**Examiner:** You need the free-electron density of a semiconductor at 300 K, to within a factor of two. Its deep donors are partly compensated by acceptors. How accurately must you know the donor level?

**Student:** With strong compensation and few free electrons, the density varies as $\exp(\varepsilon/kT)$, where $\varepsilon$ is the level measured from the conduction-band edge. A factor of two therefore allows an error of $kT\ln 2 = 0.02585 \times 0.693 = 0.0179$ eV.

**Examiner:** Here is a one-electron model of such a donor, with host constants roughly those of AlN. The points come from periodic cubic cells, the lines in (a) from electrostatics. The level is the total-energy difference between the relaxed neutral and positive states. Choose a quantity and a cell.

**Student:** The occupied eigenvalue, in the 3 nm cell. The orange squares hardly move from 2 to 3 nm, and at 3 nm the blue level nearly coincides with them. One quantity is converged and a second confirms it.

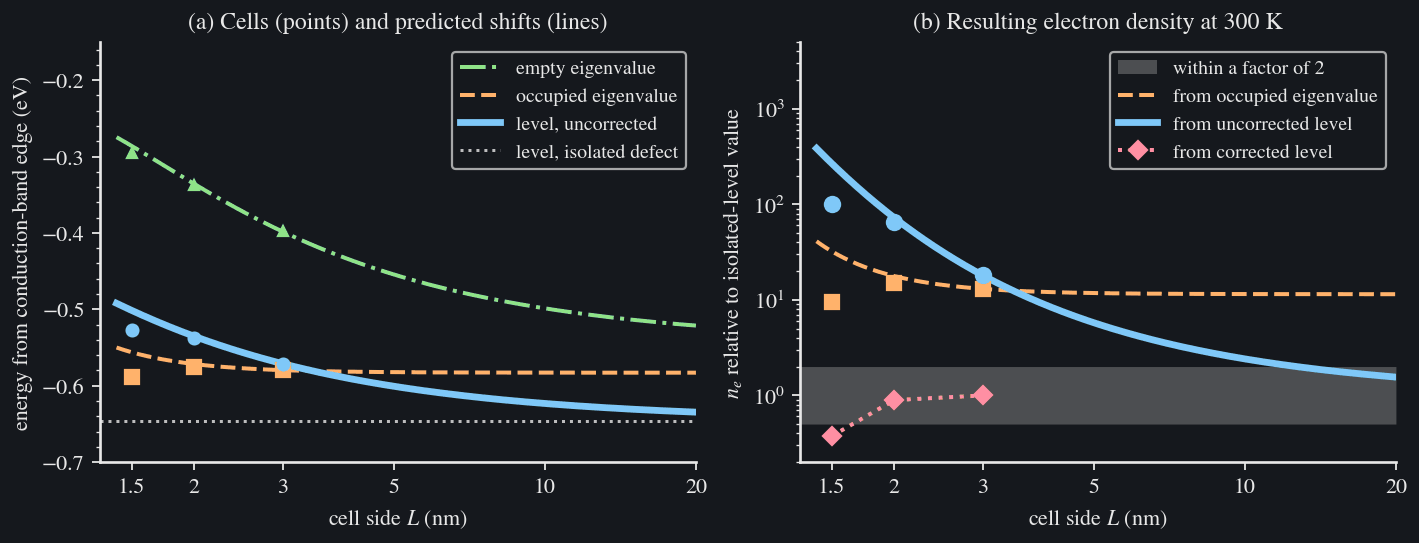

**Examiner:** Follow both curves in (a) to the right of that meeting point.

**Student:** They cross and separate. Blue keeps falling towards the dotted line, while orange stays flat above it. So the agreement belongs to that cell size, and the eigenvalue has converged to something other than the level.

**Examiner:** What does that cost you?

**Student:** The gap between the orange plateau and the dotted line is about 0.06 eV, and $\exp(0.06/0.02585) \approx 10$. The orange plateau in (b) confirms it: no larger cell will bring it into the grey band.

**Examiner:** Why should a converged eigenvalue miss?

**Student:** It is the slope of the energy with respect to occupation, taken at full occupation and with the ions fixed. The level needs the whole energy difference, including the relaxation of the ions after the electron leaves. In this model the curvature of the energy raises the eigenvalue by 0.210 eV relative to the level, and the missing relaxation lowers it by 0.147 eV. The small gap is what remains of two large terms.

**Examiner:** Then use the blue level. How large a cell, without correction?

**Student:** The positive cell interacts with its periodic images and the neutralizing background. This lowers its energy and raises the level by about

$$\frac{\alpha e^2}{2\varepsilon_0 L} = \frac{2.837 \times 1.44}{2 \times 9\,L} = \frac{0.227\ \text{eV nm}}{L},$$

with $\alpha$ the Madelung number, $e^2$ in eV nm, $\varepsilon_0$ the static dielectric constant and $L$ the cell side. Setting this equal to 0.0179 eV gives $L \approx 12.7$ nm, which is where the blue curve enters the band.

**Examiner:** Can you afford that?

**Student:** I needn't. I can subtract the predicted shift, which gives the pink diamonds, and take the smallest cell whose diamond lies inside the band. Its side is a little over six times shorter than 12.7 nm, so it holds about 250 times fewer atoms.

**Examiner:** Now the device runs at 600 K. Keep the energies fixed. May you choose a smaller cell?

**Student:** Doubling $T$ halves the exponent, so every ratio in (b) becomes its square root. The orange plateau still fails, at a little over 3. But the leftmost diamond, now just below the band, moves inside it.

**Examiner:** So you take that cell?

**Student:** No. At 1.5 nm the defect state has broadened into a band, and these cells sample it at a single Bloch vector. That choice alone can move the result by a few hundredths of an eV, as much as the error I would be accepting. I would keep the cell I chose for 300 K and use the next larger one as a check: after correction, their two diamonds nearly agree.

**Examiner:** And for a real donor in AlN?

**Student:** First I would relax the negative state too. Donors in AlN can trap a second electron through a large bond displacement. If the neutral state is then never the most stable, the level between the positive and negative states fixes the Fermi energy, and the ratios in (b) no longer apply. Otherwise I would keep the procedure: subtract the relaxed total energies, correct with the static dielectric constant, and compare two cell sizes. I would choose those sizes afresh, because a more extended defect state would overlap its neighbours at a larger $L$.